# Layer misfits from the collapse of whole stacks

**Student:** I have multilayers of Ge wells and Si$_{0.15}$Ge$_{0.85}$ barriers on a relaxed Si$_{0.1}$Ge$_{0.9}$ buffer. For each one I know the number of periods at which threading arms start to run. I want the misfit of each kind of layer. But a count of periods belongs to the whole stack, so how can it say anything about one layer?

**Lecturer:** It gives the magnitude of the stack's average misfit, and the wafer bow gives the sign. Two stacks with different proportions then give two averages, and those fix two layer misfits. Here are readings made for this exercise and rounded as data are.

| Stack | First layer on buffer | Period (nm) | Well fraction $x$ | Arms at rest at | Arms ran at | Wafer bow, stack side |
|---|---|---|---|---|---|---|
| A | well | 10 | 0.5 | 16 periods | 17 periods | convex |
| B | barrier | 10 | 0.2 | 21 periods | 22 periods | concave |
| C | well | 10 | 0.7 | 6 periods | 7 periods | convex |

The well fraction is $x=h_w/(h_w+h_b)$, with standard uncertainty 0.01, independent from stack to stack. The period is taken as exact. The stacks were grown without glide and then annealed, each with a whole number of periods. Where arms ran, they left their misfit lines in the lowest interface. We keep C aside as a check.

**Student:** Before I accept an average, show me that the order of the layers drops out.

**Lecturer:** Define the misfit of layer $i$ as $f_i=(a_i-a_s)/a_s$, with $a_i$ its unstrained lattice parameter and $a_s$ that of the buffer, both at the anneal temperature. Positive $f_i$ means compression. To first order the coherent in-plane strain is $-f_i$. Buffer and layers share one isotropic shear modulus $G$ and Poisson ratio $\nu$. The surface is free, so the in-plane stress is

$$\sigma_i=-M f_i,\qquad M=\frac{2G(1+\nu)}{1-\nu}.$$

Let an arm crossing the whole stack advance by a unit length. It trails a straight misfit line at the bottom and slips the inclined glide plane above it. Call $b_x$ the Burgers component that is in the interface and normal to the line. If the plane makes an angle $\theta$ with the interface, the traction component is $\sigma_i\sin\theta$ and the slant length in layer $i$ is $h_i/\sin\theta$. The angle cancels, and the work done by layer $i$ has magnitude $M b_x |f_i| h_i$, with the sign of $f_i$ for one sense of slip. Adding the layers gives the driving force

$$F_{\rm drive}=M b_x\,|S|,\qquad S=\sum_i f_i h_i .$$

**Student:** So the sum decides everything, and thickness doesn't matter separately?

**Lecturer:** It decides the driving force. The resisting force is the energy per length of the new line, and that depends on the total thickness $H=\sum_i h_i$. A straight dislocation at depth $z$ below a free surface is drawn upward by an image force $K/z$, where

$$K=\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}$$

and $\beta$ is the angle between line and Burgers vector. Integrating over depth gives a line energy $K\ln(H/r)$. The length $r$ gathers every contribution that doesn't depend on $H$, such as the core.

For a line along $[1\bar10]$ with Burgers vector along $[101]$, both $\cos\beta$ and $b_x/b$ are $1/2$ in magnitude. Divide the energy balance by $Mb_x$. The arm stays at rest if

$$|S|<\Lambda\ln\frac{H}{r},\qquad \Lambda=\frac{K}{Mb_x}=\frac{b\,(1-\nu/4)}{4\pi(1+\nu)} .$$

With $\bar f=S/H$ this reads $|\bar f|H<\Lambda\ln(H/r)$. That is the inequality of one uniform layer of thickness $H$ and misfit $\bar f$. The premises are equal elastic constants, one isolated arm moving as a whole, and no friction against glide.

**Student:** Then a stack with $S=0$ could contain enormously thick layers and still be declared safe. I don't believe it.

**Lecturer:** You shouldn't. The inequality concerns one move, in which the line lies at the very bottom. The line could also lie at a higher interface. Each block from the surface down to an interface therefore has its own inequality, with its own sum and its own thickness. A buried block has one too, but there the arm trails two lines, one below and one above, and the right-hand side is the energy of that pair.

**Student:** Is that why B starts with a barrier while A starts with a well?

**Lecturer:** Yes. Suppose B, whose net misfit is negative, started with a compressed well. A line placed on top of that first well would leave the well out of the sum. The sum would become more negative, while the line would be shallower and cheaper. The whole stack would then not be the first block to fail. In A and B the first layer has the sign of the average and contributes less than the magnitude of the whole sum, so leaving it out lowers the driving force. The reported position of the lines says that the whole-stack move is the one that took place.

**Student:** All right. What numbers go into $\Lambda$?

**Lecturer:** The Poisson ratio and $b$. The modulus $G$ has cancelled. I give the entire model stack the elastic constants of Ge, from compiled values (Råsander 2015): $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa. The Voigt average turns them into an isotropic solid with

$$\nu=\frac{C_{11}+4C_{12}-2C_{44}}{4C_{11}+6C_{12}+2C_{44}},$$

which is 0.199. I assume $b=$ 0.4 nm and $r=$ 0.15 nm. Then $\Lambda=$ 0.0252 nm.

**Student:** The threshold is a thickness, but you've given me two period counts per stack.

**Lecturer:** They bracket it. The function $\ln(H/r)/H$ falls with $H$ once $H>er$, so rest at one count and motion at the next confine $|\bar f|$ between two values. Take the midpoint as the threshold and a flat distribution across the bracket. For period $p$ its standard deviation is $u_H=p/\sqrt{12}$, or 2.89 nm. The midpoints are $H_A=$ 165 nm and $H_B=$ 215 nm. At threshold

$$|\bar f|=\frac{\Lambda L}{H},\qquad L=\ln\frac Hr .$$

**Student:** Absolute values! You can't tell compression from tension that way.

**Lecturer:** Not from the thresholds, which is why the table has a bow column. A stack in net compression pushes outward on the face of the wafer, lengthens it and makes it convex. So A has positive and B negative average misfit:

- $\bar f_A=$ 0.107 %
- $\bar f_B=$ −0.0852 %

**Student:** Would the wrong sign matter much?

**Lecturer:** Let's see what the sign does to the next step. The average is linear in the well fraction,

$$\bar f(x)=x f_w+(1-x)f_b ,$$

so A and B are two points on a straight line. Its slope is

$$s=\frac{\bar f_A-\bar f_B}{x_A-x_B}=f_w-f_b .$$

The value at $x=1$ is the well misfit, the value at $x=0$ is the barrier misfit, and the zero crossing is the strain-balanced fraction:

$$f_w=\bar f_A+(1-x_A)s,\qquad f_b=\bar f_A-x_A s,\qquad x_0=x_A-\frac{\bar f_A}{s}.$$

If you gave B a positive sign, the zero would fall at $x=$ −0.974. A negative fraction can't be grown, so you would conclude that these two materials can't balance each other. With the signs from the bow we get:

- $f_w=$ 0.427 %
- $f_b=$ −0.213 %
- $x_0=$ 0.333

The balanced thickness ratio is $\rho=h_b/h_w=1/x_0-1$, which gives 2.00.

**Student:** Now that you have the misfits, go back to the first-layer argument. A higher line is also cheaper in stack A. Are you sure the bottom wins?

**Lecturer:** Raise the line past the first well of A. The sum loses $f_wh_w=$ 0.0214 nm. The cost, in the same units, falls by $\Lambda\ln[H_A/(H_A-h_w)]=$ 7.76 × 10⁻⁴ nm. The loss is larger, so the bottom interface is favoured over that one. For the first barrier of B the two figures are 0.0171 nm and 9.56 × 10⁻⁴ nm, with the same outcome.

**Student:** You've extrapolated a line from two points to both ends. The errors must explode.

**Lecturer:** Let's derive them. Differentiate $|\bar f|=\Lambda\ln(H/r)/H$:

$$\frac{d|\bar f|}{|\bar f|}=\frac{d\Lambda}{\Lambda}-\left(1-\frac1L\right)\frac{dH}{H}-\frac1L\frac{dr}{r}.$$

First take the reading errors, with $\Lambda$ and $r$ held fixed. The threshold bracket contributes

$$u_k=|\bar f_k|\left(1-\frac1{L_k}\right)\frac{u_H}{H_k},\qquad k=A,B.$$

An error $dx$ in a well fraction moves a point sideways. To first order, that changes the line just as a vertical shift $-s\,dx$ would. The two kinds of error are independent, so the effective vertical uncertainty is

$$v_k=\sqrt{u_k^2+s^2u_x^2}.$$

The line at any $x$ is a weighted sum of the two readings, with weights $(x-x_B)/(x_A-x_B)$ and $(x_A-x)/(x_A-x_B)$. Hence

$$u_{\bar f}(x)=\frac{\sqrt{(x-x_B)^2v_A^2+(x_A-x)^2v_B^2}}{x_A-x_B}.$$

Set $x=1$ for the well and $x=0$ for the barrier. A vertical error at the zero crossing becomes a horizontal one after division by the slope, so $u_{x_0}=u_{\bar f}(x_0)/s$. From $\rho=1/x_0-1$ follows $u_\rho=u_{x_0}/x_0^2$.

| Quantity | Inferred value | Standard uncertainty from the readings |
|---|---|---|
| $f_w$ (%) | 0.427 | 0.021 |
| $f_b$ (%) | −0.213 | 0.012 |
| $x_0$ | 0.333 | 0.0073 |
| $\rho$ | 2.00 | 0.065 |

**Student:** So I should grow more samples to narrow the period bracket?

**Lecturer:** Compare the two terms first. For A, the bracket gives $u_A=$ 0.0016 %, while the well fraction gives $s u_x=$ 0.0064 %. The second is larger, for B as well. Better layer thicknesses would help more than a bracket of zero width.

**Student:** I have a worse complaint. The barrier isn't Ge, the crystal isn't isotropic, and you assumed $b$. Your $\Lambda$ could be off.

**Lecturer:** Suppose it's off by some factor within this form of the inequality. Both averages scale by that factor, and so do $f_w$, $f_b$ and $s$. The balanced fraction contains the ratio $\bar f_A/s$, from which $\Lambda$ cancels. A threshold thickness predicted from the fit contains $\bar f/\Lambda$, so it doesn't change either. The misfits inherit the full relative error of $\Lambda$, while $x_0$ and the predicted thicknesses inherit none.

**Student:** And $r$? You assumed that too, and it doesn't simply multiply.

**Lecturer:** Repeat the inference with $r$ doubled. The well misfit becomes 0.386 %, a shift larger than its uncertainty from the readings. The balanced fraction moves by less than a tenth of its own uncertainty. The reason is in the differential: $r$ enters each average through $1/L_k$. If $L_A$ and $L_B$ were equal, both averages would scale together and $x_0$ would stay put. Here they are 7.00 and 7.27.

**Student:** Still, two numbers in and two numbers out. A straight line through two points can't fail.

**Lecturer:** Hence stack C. Its average should be $\bar f_C=x_Cf_w+(1-x_C)f_b=$ 0.235 %. Solve $\bar f_CH_C=\Lambda\ln(H_C/r)$ for the root above $er$. The result is $H_C=$ 65.1 nm. For the uncertainty, combine $u_{\bar f}(x_C)$ with $s u_x$ for C's own well fraction, and invert the differential:

$$\frac{u_{H_C}}{H_C}=\frac{1}{1-1/L_C}\,\frac{\sqrt{u_{\bar f}(x_C)^2+s^2u_x^2}}{\bar f_C}.$$

That gives 4.5 nm. The reading puts the threshold between 6 and 7 periods of 10 nm, and the predicted value lies inside. The line could have missed, and it didn't.

The average misfit $\bar f$ is plotted below against the well fraction $x$, with $b=$ 0.4 nm and $r=$ 0.15 nm held fixed and each stack's point taken from the midpoint of its bracket. The line through A and B crosses zero at $x_0=$ 0.333 and ends at the barrier misfit on the left and the well misfit on the right. The point for C, whose positive sign comes from its convex bow, lies close to the line although it played no part in drawing it.

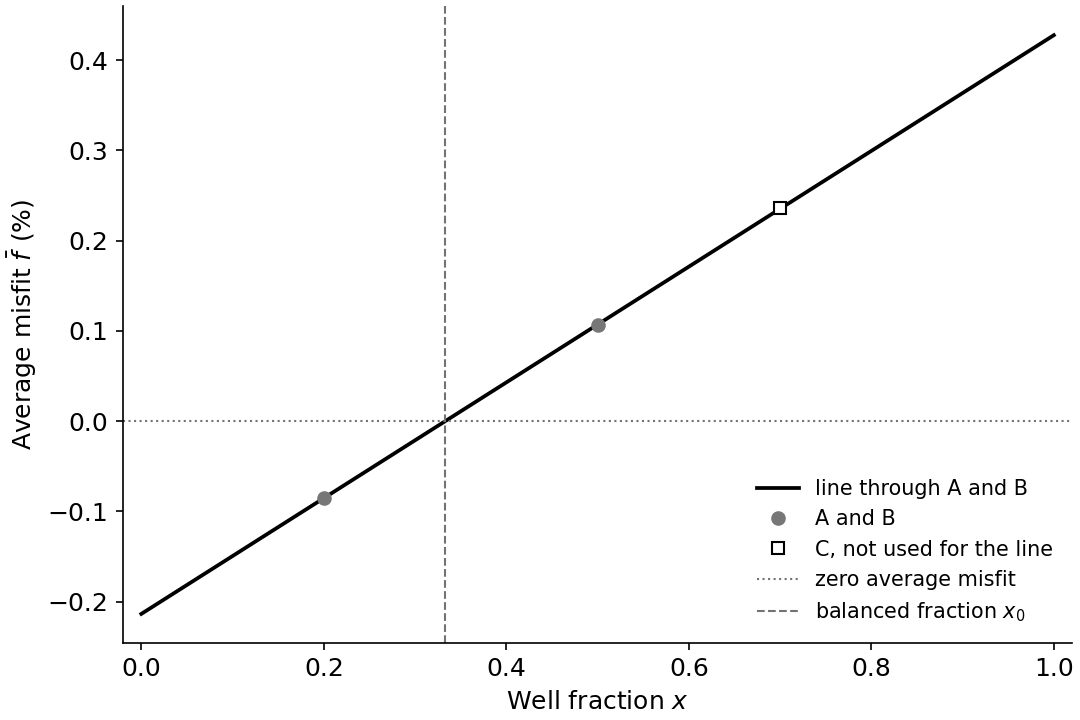

**Student:** Do the compositions agree?

**Lecturer:** Assume that the lattice parameter is linear in Si content. Then $f_w$ is proportional to the buffer's Si content, 0.10, and $-f_b$ to the excess in the barrier, $0.15-0.10$, with the same factor. The predicted ratio is $\rho=$ 2. It differs from the inferred one by less than $u_\rho$.

**Student:** Then I grow balanced periods for as long as I like, with wells as thick as I like.

**Lecturer:** Neither follows. Take the wells first. In a balanced stack, $f_wh_w=-f_bh_b$. At each completed layer, a block from the surface down to an interface has the sum zero, $f_wh_w$ or $-f_wh_w$. The cheapest line for a nonzero sum lies under a lone top well, because $h_b>h_w$ here and every other such block is thicker. So for moves that trail a single line, the strictest condition is the well's own test:

$$f_wh_w<\Lambda\ln\frac{h_w}{r}.$$

Its upper limit is $h_w=$ 31.6 nm, with an uncertainty of 1.9 nm from the readings at the assumed $r$. Buried blocks keep their separate two-line inequalities.

**Student:** And the number of periods?

**Lecturer:** With exact balance, $S=0$ and the whole-stack inequality sets no limit. But you know $x_0$ with uncertainty $u_{x_0}$. Suppose you hit it with an independent uncertainty equal to $u_x$. One combined standard deviation off balance leaves

$$|\bar f|=s\sqrt{u_{x_0}^2+u_x^2},$$

or 0.0079 %. Put that into the threshold equation and the whole stack gives way at a total thickness of 3.2 µm. 